EQUILIBRIUM CESIUM LEAKAGE FROM AN IMPERFECTLY REGENERATED MIXED BED

Result to be derived

Pure water leaves the bed with the cesium concentration

  c = s √(Kw/(1 + s)),  s = X/[K(1 − X)].

X: fraction of cation-exchange sites still holding Cs⁺.
K: selectivity of the cation resin for Cs⁺ over H⁺.
Kw: ion product of water.

1. Premises and conventions

(a) Each site of the cation resin holds one monovalent ion, Cs⁺ or H⁺. The site fractions are X and 1 − X, with 0 < X < 1.

(b) The anion resin is entirely in the hydroxide form. The feed is pure water: no dissolved salt, no dissolved carbon dioxide.

(c) The leaving water is in equilibrium with the resin at the outlet. X is the composition of that outlet layer.

(d) The solution is ideal and dilute. Activities of the dissolved ions are replaced by concentrations, and the activity of water is constant.

(e) Temperature is uniform and fixed. K and Kw are taken at that temperature, K also at the composition X.

Notation for the leaving water: c = [Cs⁺], h = [H⁺], w = [OH⁻]. All three are amounts per volume of solution.

2. Exchange equilibrium fixes the ratio c/h

Write the exchange in the direction of cesium uptake, with R a fixed site:

  RH + Cs⁺ ⇌ RCs + H⁺.

The selectivity is the mass-action quotient of this reaction:

  K = X h/[(1 − X) c].

One ion enters the solution for each ion that leaves it, so the concentration units cancel and K is a pure number. K > 1 means that the resin prefers Cs⁺ to H⁺.

Multiply by c and divide by K:

  c = X h/[K(1 − X)].

With the abbreviation s = X/[K(1 − X)] this is

  c = s h.  (1)

Thus s is the ratio of cesium to hydrogen ions in the water. The resin fixes this ratio and leaves the absolute level open. Two more conditions are needed.

3. Water equilibrium and charge balance fix the level

Water dissociation gives

  h w = Kw.  (2)

By premise (b), neither the feed nor the anion resin supplies an anion other than OH⁻. The fixed charges of the resins stay in the resins. The leaving water therefore contains the ions Cs⁺, H⁺ and OH⁻, and its electroneutrality reads

  c + h = w.  (3)

Insert (1) on the left of (3), and w = Kw/h from (2) on the right:

  s h + h = Kw/h.

Multiply by h:

  (1 + s) h² = Kw.

A concentration is positive, so the positive root applies:

  h = √(Kw/(1 + s)).  (4)

Equation (1) then gives the leakage:

  c = s √(Kw/(1 + s)).  (5)

Equation (2) gives the hydroxide:

  w = Kw/h = √(Kw(1 + s)).  (6)

Check of the charge balance: c + h = (1 + s)h = √(Kw(1 + s)) = w.

4. The same result from the net reaction

Reverse the exchange reaction and add the dissociation of water. The hydrogen ion cancels:

  RCs + H₂O ⇌ RH + Cs⁺ + OH⁻.

Its mass-action condition is

  c w (1 − X)/X = Kw/K,

or c w = s Kw. The product of (5) and (6) is

  s √(Kw/(1 + s)) · √(Kw(1 + s)) = s Kw,

as required. Cesium thus leaves the resin as dissolved cesium hydroxide, and water supplies the hydrogen ion that takes its place.

Since s > 0, (4) and (6) give h < √Kw < w. The leaving water is alkaline. With pH = −log₁₀(h/c°) and c° = 1 mol/L, its pH lies above that of pure water by

  ΔpH = −log₁₀(h/√Kw) = ½ log₁₀(1 + s).  (7)

5. Dependence on regeneration and selectivity

Differentiate (5) with respect to s at fixed Kw:

  dc/ds = √Kw [(1 + s)^(−1/2) − (s/2)(1 + s)^(−3/2)]
     = √Kw (2 + s)/[2(1 + s)^(3/2)] > 0.

Leakage rises with s. At fixed K,

  ∂s/∂X = 1/[K(1 − X)²] > 0,

and at fixed X,

  ∂s/∂K = −s/K < 0.

Hence a larger residual fraction raises the leakage, and a larger selectivity lowers it. A resin that holds cesium more strongly releases less of it at the same X.

The logarithmic slope is

  d ln c/d ln s = (2 + s)/[2(1 + s)].

It falls from 1 at s → 0 to 1/2 at s → ∞. The two limiting laws are

  s → 0: c/(s√Kw) → 1,
  s → ∞: c/√(s Kw) → 1.

In the first limit the hydrogen ion stays at its pure-water level and c is proportional to s. In the second, Cs⁺ balances nearly all of the OH⁻, because c/w = s/(1 + s) → 1.

Equation (5) is compared with its two limiting laws in the figure, which shows c/√Kw against s on logarithmic axes. The full result follows the linear law at small s and the square-root law at large s. In between it bends from one to the other and lies below both, most clearly around s = 1, where the two laws cross.

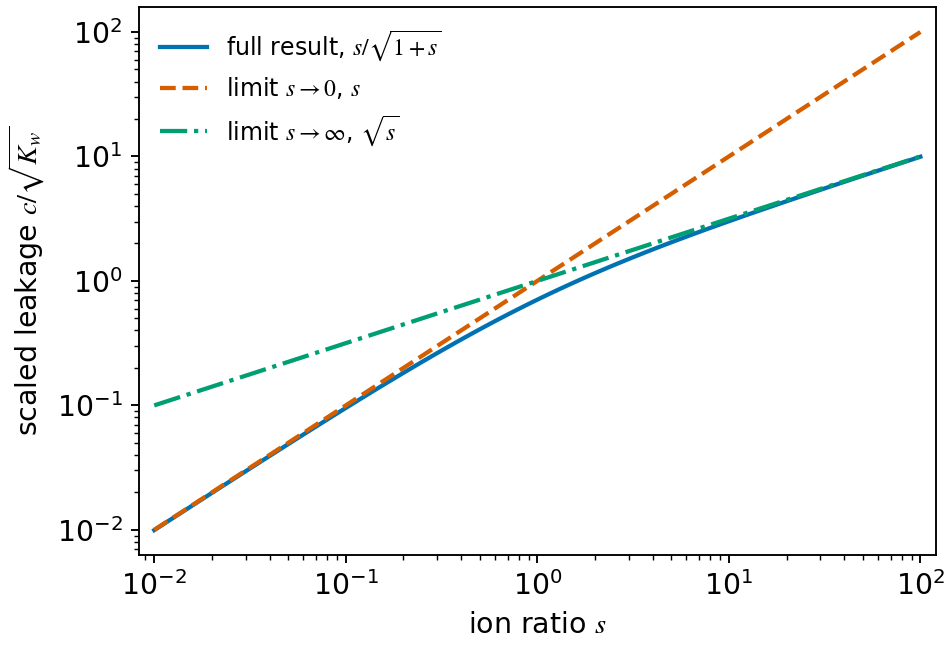

The error of the linear law follows from (5):

  s√Kw/c = √(1 + s).

Since (1 + s/2)² = 1 + s + s²/4 > 1 + s, the linear law overestimates c by a fraction smaller than s/2.

6. Bed depth

Let several successive layers have the same X and K. Water that has reached equilibrium with the first of them satisfies (1), (2) and (3) with the common value of s. It therefore satisfies the equilibrium conditions of the next layer as well, and no net exchange takes place there. Additional depth at the same X leaves c unchanged.

The cesium in the water comes from the layers where fresh feed first approaches equilibrium. Those layers lose cesium. Equation (5) continues to give the outlet concentration with the same value as long as the outlet layer keeps its X.

7. Residual fraction allowed by a leakage limit

Let c* be the highest permitted concentration and put y = c*/√Kw. Equation (5) at the limit reads

  y = s/√(1 + s).

Square and multiply by 1 + s:

  s² − y² s − y² = 0.

The product of the two roots is −y² < 0, so one root is positive:

  s* = ½[y² + y√(y² + 4)].  (8)

Solve the definition of s for X. From s K(1 − X) = X follows s K = X(1 + s K), hence

  X* = K s*/(1 + K s*).  (9)

Leakage rises with X, so the limit is met for X ≤ X*.

8. Numerical illustration: cesium on a highly crosslinked resin

The highly crosslinked resin is represented by a model resin with an assumed selectivity K = 3. The model water has an assumed ion product Kw = 10⁻⁸ mol²/m⁶. Regeneration has left the given fraction X = 0.05 of the sites in the cesium form. The atomic mass of cesium is m = 132.905 amu.

Ion ratio:

  s = X/[K(1 − X)] = 0.01754.

Concentrations in the leaving water, from (4), (5) and (6):

  h = 9.913 × 10⁻⁵ mol/m³
  c = 1.739 × 10⁻⁶ mol/m³
  w = 1.009 × 10⁻⁴ mol/m³

Here 1 mol/m³ = 1 mmol/L. The pH shift from (7) is 0.00378.

The linear law s√Kw would give 1.754 × 10⁻⁶ mol/m³, which is 0.87 % too high.

Independent check: eliminate h and w from (1) to (3) and set z = c/√Kw. Then

  z + z/s = s/z.

Numerical solution gives z = 0.01739. Multiplication by √Kw reproduces the value of c above. Conversely, inserting this c as the limit c* in (8) and (9) returns X* = 0.0500.

Multiplying c by the Avogadro constant and the atomic mass gives the mass concentration:

  ρ = c NA m = 2.31 × 10⁻⁴ g/m³.

For this model bed, the equilibrium leakage is therefore 1.74 × 10⁻⁶ mol/m³ of cesium.